# Small deviations in the relaxation time of SONOS erase

**Statement.** Near the balance of hole injection from the substrate and electron injection from the gate, a threshold deviation $v$ decays at the rate

$$\frac1\tau=\frac{d_g J_h'+d_s J_e'}{\varepsilon_{ox}T}.$$

This rate assumes that $v$ is small enough for both currents to be linear in field. When that assumption is dropped, the first correction makes the rate depend on the deviation itself:

$$-\frac1v\frac{dv}{dt}=\frac{1+\beta v}{\tau}+O(v^2),\qquad
\beta=\frac{J_h''-r^2J_e''}{2T\,(J_h'+rJ_e')},\qquad r=\frac{d_s}{d_g}.$$

Primes denote derivatives with respect to field, taken at balance. For $\beta>0$ a programmed cell ($v>0$) relaxes faster than $1/\tau$ and an over-erased cell ($v<0$) more slowly, to this order.

## Premises and conventions

The trapped charge $Q$ per area lies in a fixed sheet, at oxide-equivalent distances $d_s$ from the substrate and $d_g$ from the gate, with $T=d_s+d_g$. Every injected carrier is captured there, and no other current changes $Q$. The gate is negative and its bias constant. The whole magnitude $V$ of the bias drops across the stack.

Fields are oxide equivalents, $E=D/\varepsilon_{ox}$, counted positive from substrate to gate. $J_h(E_t)$ and $J_e(E_b)$ are positive magnitudes, smooth and with positive slope for positive fields. The deviation $v$ is the threshold voltage minus its steady-state value.

## Proof

**Fields.** Gauss's law and the voltage sum read

$$\varepsilon_{ox}(E_b-E_t)=Q,\qquad d_sE_t+d_gE_b=V,$$

and therefore

$$E_t=\frac{V-Qd_g/\varepsilon_{ox}}{T},\qquad E_b=\frac{V+Qd_s/\varepsilon_{ox}}{T}.$$

**Rate equation.** Holes raise $Q$ and electrons lower it, so $dQ/dt=J_h(E_t)-J_e(E_b)$. A charge deviation $\delta Q$ shifts the threshold by $v=-d_g\,\delta Q/\varepsilon_{ox}$. With asterisks marking balance, this gives

$$\frac{dv}{dt}=-G(v),\qquad G(v)=\frac{d_g}{\varepsilon_{ox}}\left[J_h\!\left(E_t^*+\frac vT\right)-J_e\!\left(E_b^*-\frac{rv}{T}\right)\right].$$

**Where the assumption enters.** Up to this point $v$ need not be small. Expansion about balance, where $J_h=J_e$, gives

$$G(v)=\frac{d_g}{\varepsilon_{ox}}\left[\frac{J_h'+rJ_e'}{T}\,v+\frac{J_h''-r^2J_e''}{2T^2}\,v^2+O(v^3)\right].$$

Keeping the linear term alone is the assumption, and it yields $1/\tau$. Dividing the quadratic term by the linear one yields $\beta v$. The two slopes add in $1/\tau$, whereas the two curvatures subtract in $\beta$.

**Effect on the erase time.** The time from $v_0$ to a residual $v_1$ of the same sign is

$$t=\int_{v_1}^{v_0}\frac{dv}{G(v)}=\tau\left[\ln\frac{v_0}{v_1}-\beta(v_0-v_1)\right]+O(\tau v_0^2)$$

at fixed ratio $v_1/v_0$.

**Convergence without the assumption.** As long as both fields stay positive, $G$ increases strictly with $v$ and vanishes at $v=0$. Hence $|v|$ falls from either side, and its limit must be a zero of $G$, which is $v=0$. Programmed and over-erased cells still converge to one threshold; the correction changes their timing.

## Size at −14 V

The model cell has a gate bias of −14 V and balanced currents of 10⁻⁶ A/cm². Its assumed parameters are $d_s=$ 6 nm, $d_g=$ 11 nm, a relative oxide permittivity of 3.9 and a tunnel-oxide field $E_t^*=$ 0.9 V/nm. The voltage sum then gives $E_b^*=$ 0.782 V/nm.

Both currents are assumed to follow $J=AE^2e^{-B/E}$, with $B=$ 30 V/nm for holes and 24 V/nm for gate electrons. The balanced current fixes each $A$. Differentiation gives

$$\frac{J'}{J}=\frac2E+\frac B{E^2},\qquad \frac{J''}{J}=\frac2{E^2}+\frac{2B}{E^3}+\frac{B^2}{E^4}.$$

The results are $\tau=$ 86.0 ms and $\beta=$ 0.458 V⁻¹. For assumed starting deviations of ±0.2 V, the first correction changes the initial rate by ±9.16 %, with the sign of the deviation.

The deviation $v$ is varied in the plot of the decay rate $-(1/v)\,dv/dt$, in units of $1/\tau$, with the bias held at −14 V and the balanced currents at 10⁻⁶ A/cm². The full rate is tangent to the line $1+\beta v$ at balance and lies above it on both sides. Over the plotted range the first correction therefore understates the speed-up of programmed cells and overstates the slowing of over-erased ones.

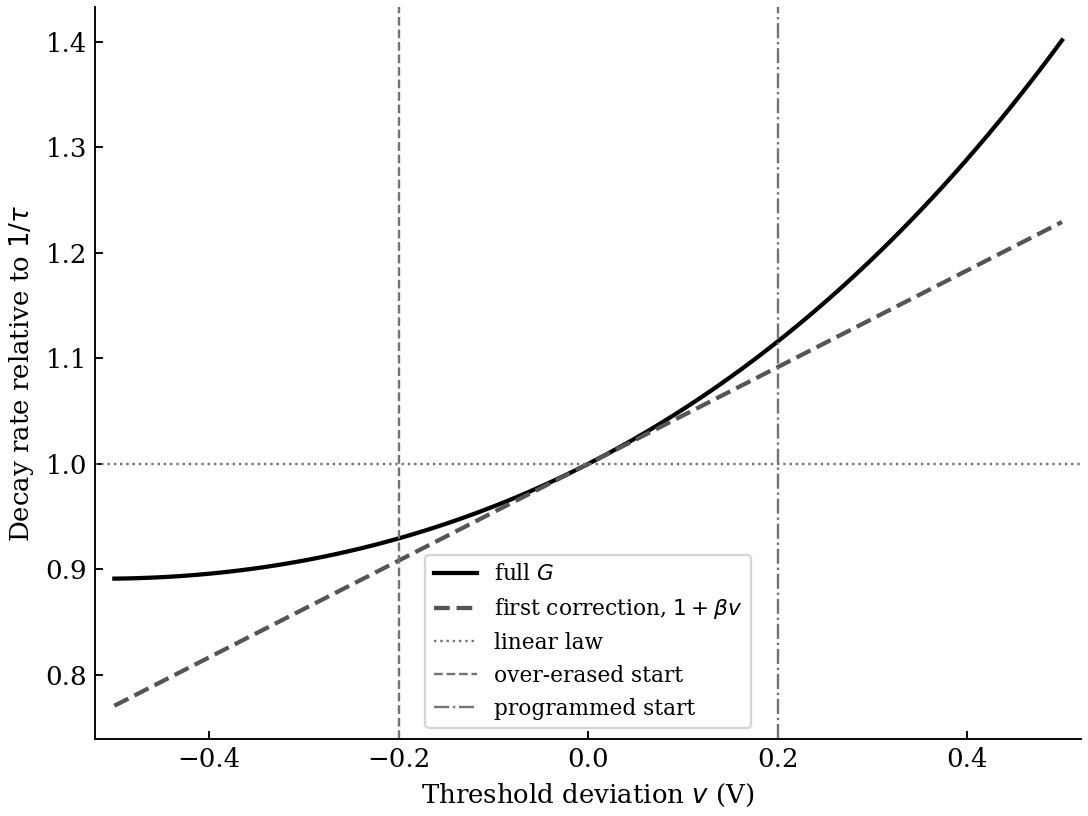

The time to reach one tenth of the starting deviation follows from the formula above and, for comparison, from numerical integration of $1/G$:

| Start | Linear (ms) | With first correction (ms) | Full $G$ (ms) |
|---|---:|---:|---:|
| Programmed, +0.2 V | 198.0 | 190.9 | 190.3 |
| Over-erased, −0.2 V | 198.0 | 205.1 | 204.4 |

In this model the programmed cell arrives earlier than the linear law predicts, and the over-erased cell later. The first correction separates their arrival times by 14.2 ms.